# Does the barrier stay rigid? Margin comments on the field-limited fluorosilyl layer

A fluorosilyl layer of thickness $X$ lies on p-type silicon. Fluoride ions enter it at the outer face, the field draws them towards the silicon, and etching removes the outer face at speed $w$. The result under comment is

$$X_0=\frac{X_1}{\ln(w/u)},\qquad X_1=\frac{qaV}{k_BT},\qquad w>u .$$

Here $q>0$ is the magnitude of the ion charge, one elementary charge; $a$ is the distance from the ion's starting well to the top of the first barrier (half a jump); and $u$ is the growth speed extrapolated to zero field. The silicon side of the layer is at the higher potential, by a fixed amount $V$. The whole of $V$ falls across the layer, and the charge of ions in transit is left out, so the field is uniform. The coordinate $x$ runs from the outer face towards the silicon, and the force on an ion is $f=qV/X>0$.

The assumption examined is that the barrier is *rigid*: the field tilts the energy landscape but moves neither the well nor the barrier top.

## Comments on the derivation

**On "the growth speed is $u\,e^{X_1/X}$".** Let an ion attempt the first jump at frequency $\nu$, against a barrier $B$, and let the growth speed be $b\nu$ times the Boltzmann factor, with $b$ a fixed length set by the volume added per ion and the density of starting sites. Injection is the slow step, and return jumps are left out. Then

$$G=b\nu\,e^{-B/k_BT},\qquad u=b\nu\,e^{-W/k_BT},$$

where $W$ is the barrier without field. The exponential of $X_1/X$ follows once one writes

$$B=W-fa .$$

This is the line where rigidity enters. The work done by the force between well and top is $f$ times their separation, and the separation has been frozen at its zero-field value $a$. With $f=qV/X$, the term $fa/k_BT$ becomes $X_1/X$.

**On "the thickness becomes steady".** The balance is $dX/dt=G-w$. In the rigid law $G$ falls as $X$ grows, since $dG/dX=-(X_1/X^2)G<0$. A layer that is too thick therefore shrinks, and one that is too thin grows. Setting $G=w$ gives $X_1/X=\ln(w/u)$. Below, $L=\ln(w/u)$.

**On "the top is at $a$".** Let the zero-field energy $U(x)$ be smooth, with a minimum at $0$ and a maximum at $a$. In the field the energy is $U(x)-fx$, and its stationary points satisfy $U'(x)=f$. Write $k_0=U''(0)$ for the stiffness of the well and $k_1=-U''(a)$ for that of the top, both positive. To first order in $f$,

$$x_{\rm well}=\frac{f}{k_0},\qquad x_{\rm top}=a-\frac{f}{k_1}.$$

The well moves forward and the top moves back. Their separation is

$$d(f)=a-\kappa f+\dots,\qquad \kappa=\frac1{k_0}+\frac1{k_1}.$$

**On the step from a shorter distance to a higher barrier.** Replacing $a$ by $d(f)$ in $W-fa$ would give the wrong coefficient, because the zero-field energies of the two displaced points have changed as well. The safe route is to differentiate

$$B(f)=U(x_{\rm top})-U(x_{\rm well})-f\,(x_{\rm top}-x_{\rm well}).$$

The terms containing $dx_{\rm top}/df$ and $dx_{\rm well}/df$ are multiplied by $U'-f$, which vanishes at both points. What remains is

$$\frac{dB}{df}=-d(f),\qquad B=W-af+\frac{\kappa f^2}{2}+\dots$$

The factor $\tfrac12$ appears because the separation shrinks gradually as the force is built up from zero. The effective half-jump distance is the average over that loading, $a-\kappa f/2$, and not the final separation.

**On the corrected steady thickness.** With $\nu$ held fixed, the balance $G=w$ now reads

$$af-\frac{\kappa f^2}{2}=k_BT\,L .$$

The root that joins the rigid solution as $\kappa\to0$ gives

$$X=\frac{qV}{f}=qV\,\frac{a+\sqrt{a^2-2\kappa k_BTL}}{2k_BTL}.$$

Expanding the square root to first order in $\kappa$,

$$\boxed{X=\frac{X_1}{L}-\delta,\qquad \delta=\frac{qV\kappa}{2a}}$$

The first correction is a constant offset. Neither the temperature nor the removal speed appears in it. The reason is a cancellation: the relative correction to the force is proportional to $k_BTL$, while the thickness it multiplies is proportional to $1/(k_BTL)$.

## Comments on the size

**On choosing a barrier shape.** A value of $\kappa$ needs a landscape. Take a cosine whose full period is one jump, $2a$:

$$U(x)=\frac W2\left(1-\cos\frac{\pi x}{a}\right).$$

Both stiffnesses equal $\pi^2W/(2a^2)$, so $\kappa=4a^2/(\pi^2W)$ and

$$\delta=\frac{2}{\pi^2}\,\frac{qV}{W}\,a=\varepsilon X_1,\qquad \varepsilon=\frac{2k_BT}{\pi^2W}.$$

The offset is thus a fraction of the half-jump distance, set by the ratio of the electrostatic energy $qV$ to the barrier.

**On the numbers for the layer.** The conditions are $V=$ 0.5 V and $T=$ 300 K. The model is completed by assumed values: $a=$ 0.15 nm, $W=$ 0.8 eV, $u=$ 0.1 nm/s and $w=$ 2 nm/s. They give $X_1=$ 2.90 nm and $L=$ 3.00. The rigid formula then yields $X_0=$ 0.968 nm, and the offset is $\delta=$ 0.0190 nm. The corrected thickness is 0.949 nm, so dropping rigidity thins the model layer by 2.0 percent.

**On truncating after the first correction.** For the cosine the barrier can be found at finite force. Define $s=2af/(\pi W)$, with $0<s<1$. The condition $U'(x)=f$ becomes $\sin(\pi x/a)=s$, so the well lies at $(a/\pi)\arcsin s$ and the top at $a-(a/\pi)\arcsin s$. Subtracting the two energies,

$$B=W\left[\sqrt{1-s^2}+s\arcsin s-\frac{\pi s}{2}\right].$$

The second derivative of the bracket is $1/\sqrt{1-s^2}$, which equals 1 at $s=0$. The quadratic term is therefore $Ws^2/2=2(af)^2/(\pi^2W)$, in agreement with $\kappa f^2/2$. Solving $W-B=k_BTL$ numerically for $s$ gives the last column below. The first and last removal speeds are further assumed values.

| $w$ (nm/s) | $L$ | $X_0$ (nm) | $X_0-\delta$ (nm) | full cosine barrier (nm) |
|---|---|---|---|---|
| 0.5 | 1.61 | 1.803 | 1.784 | 1.783 |
| 2 | 3.00 | 0.9684 | 0.9494 | 0.9490 |
| 8 | 4.38 | 0.6621 | 0.6431 | 0.6425 |

The offset is the same in each row by construction, but its relative weight, $\delta/X_0=\varepsilon L$, grows with the logarithm of the removal speed.

**On a small error in thickness and a larger one in speed.** Suppose the thickness is held at $X_0$ and the growth speed is asked for. The corrected barrier gives, to second order in the field in the exponent,

$$\frac{G(X_0)}{w}=e^{-\varepsilon L^2}.$$

In the model the growth speed at that thickness is lower than the rigid law says by 5.7 percent. To first order in $\varepsilon$ this relative change is $L$ times that of the steady thickness. The layer needs a small thinning to recover the lost speed, because the field acts through an exponent.

**On the attempt frequency.** Holding $\nu$ fixed was a separate premise. In one-dimensional classical transition-state theory with a harmonic well, $\nu$ is proportional to the square root of the curvature at the displaced minimum. For the cosine that curvature is its zero-field value times $\sqrt{1-s^2}$, so

$$\nu(f)=\nu(0)\,(1-s^2)^{1/4}.$$

The exponent acquires the extra term $\tfrac14\ln(1-s^2)\approx-s^2/4$. The barrier correction contributes $-Ws^2/(2k_BT)$. Their ratio is $k_BT/(2W)$, and to this order

$$\delta\;\to\;\delta\left(1+\frac{k_BT}{2W}\right).$$

With the assumed barrier this enlarges the offset by 1.6 percent of itself. The offset then depends on temperature through this added term.

## Comments on shape and scope

**On when the barrier is rigid.** Let $U$ rise along a straight line from a pointed minimum at $0$ to a pointed maximum at $a$, and let it fall steeply enough on the outer side of the well for the minimum to persist. For $0<f<W/a$ the tilted line still rises from $0$ to $a$, so the extrema stay at the two points. Then $B=W-fa$ holds throughout this range. The offset $\delta$ thus measures the roundness of the well and of the top.

**On how much the answer depends on the cosine.** Replace it by two parabolic arcs of equal stiffness that join smoothly at $x=a/2$. Each arc accounts for half the height, so $k(a/2)^2/2=W/2$ and $k=4W/a^2$. The barrier in the field is

$$B=W\left(1-\frac{fa}{2W}\right)^2,\qquad 0\le f\le\frac{2W}{a},$$

with no higher terms, since the displaced extrema remain on their own arcs up to the force at which they meet. The balance can be solved in closed form for $k_BTL<W$:

$$X=\frac{X_1}{2L}\left(1+\sqrt{1-\frac{k_BTL}{W}}\right).$$

Its first-order offset is $aqV/(4W)$, which is 0.0234 nm with the same assumed parameters, against 0.0190 nm for the cosine. The coefficient changes from $2/\pi^2$ to $1/4$; the sign and the form of the correction stay the same.

**On "linear in the potential".** This part of the result survives the loss of rigidity, to every order. As long as $V$ enters the growth speed through the force alone, the balance $G(f)=w$ fixes a force $f_w$ that does not contain $V$. The thickness is then

$$X=\frac{qV}{f_w},$$

which is proportional to $V$ for any barrier shape. The offset $\delta$ is itself proportional to $V$, as this requires.

**On the Fermi level.** Let the layer potential be set by electron transfer to a fluorine level $E_A$ at the outer face, so that $qV=E_F-E_A$, with both energies taken on the common scale that applies before transfer. Keep the silicon bands flat and $E_A$ fixed on this scale. Raising the Fermi level by an assumed 0.1 eV then raises $V$ by the same number of volts. At fixed $u$ and $w$ the corrected model layer thickens by 0.190 nm. The relative change is that of $V$, with or without a rigid barrier.

**On "logarithmic in the removal speed".** To first order, a plot of $X$ against $1/L$ remains a straight line. Its slope is $X_1$, and its intercept moves from zero to $-\delta$. This separates two ways of inferring $V$ when $a$, $T$ and $u$ are known. From a single thickness, the rigid formula returns $V(1-\varepsilon L)$, which is too low. From two thicknesses at removal speeds with logarithms $L_1$ and $L_2$,

$$\frac{X(L_1)-X(L_2)}{1/L_1-1/L_2}=X_1,$$

and the offset cancels.

**On "for $X$ much less than $X_1$".** The one-way rigid law needs $w>u$ and a remaining barrier, $fa<W$, which at the steady thickness reads $k_BTL<W$. Neither condition sets an upper limit on $X/X_1$. The stated inequality belongs to the neglect of return jumps. Suppose the well beyond the first barrier is occupied as often as the starting well, with the same attempt frequency and a rigid return barrier $W+fa$. The net growth speed is then

$$u\left(e^{X_1/X}-e^{-X_1/X}\right)=2u\sinh\frac{X_1}{X},$$

and the steady thickness is $X_1/\operatorname{arsinh}(w/2u)$. For large $w/u$ the inverse function is $L+e^{-2L}+\dots$, so return jumps thin the layer by the fraction $e^{-2L}/L$.

This fraction falls as $L$ grows, whereas the rigidity correction $\varepsilon L$ rises. At $w=$ 2 nm/s the two are 0.083 percent and 2.0 percent, and the moving extrema matter more. At $w=$ 0.5 nm/s they are 2.5 percent and 1.1 percent, and the order is reversed. The simple formula therefore asks for a thickness between two lengths:

$$\delta\ll X_0\ll X_1 .$$

The right-hand inequality suppresses return jumps. The left-hand one lets the barrier be treated as rigid.

The thinning by return jumps, $e^{-2L}/L$, is compared with the thinning by moving extrema, $\varepsilon L$, as the logarithm $L$ of the removal speed varies, with $T=$ 300 K and $W=$ 0.8 eV held fixed. The first falls steeply while the second rises slowly, and they are equal at $L=$ 1.88, which for $u=$ 0.1 nm/s means $w=$ 0.66 nm/s. To the left of this point return jumps are the larger correction, to the right the moving extrema.

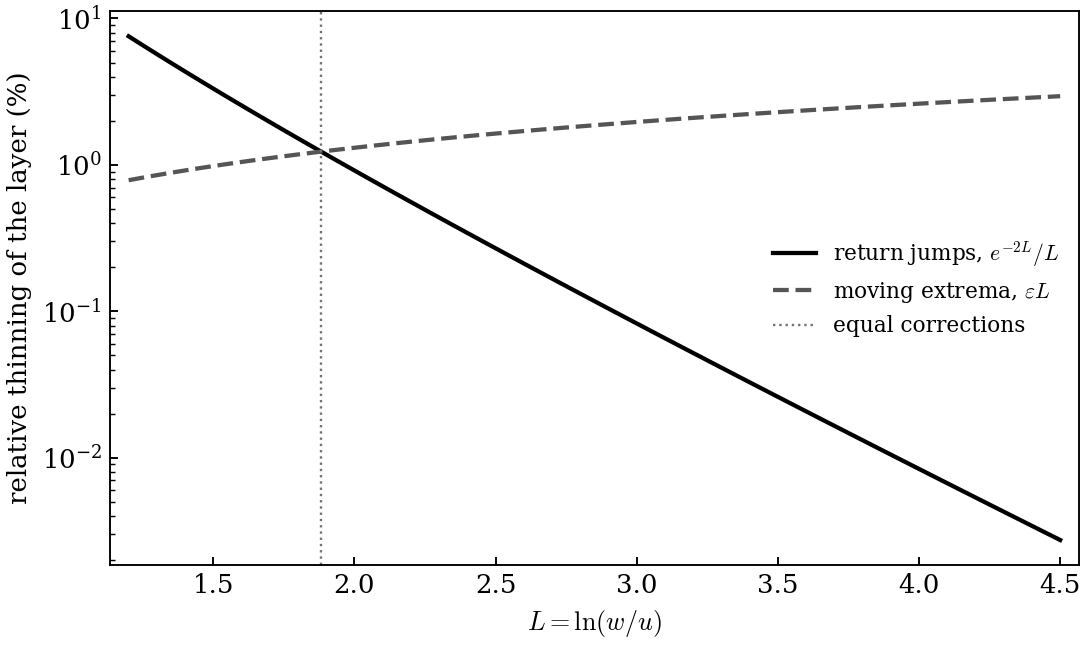

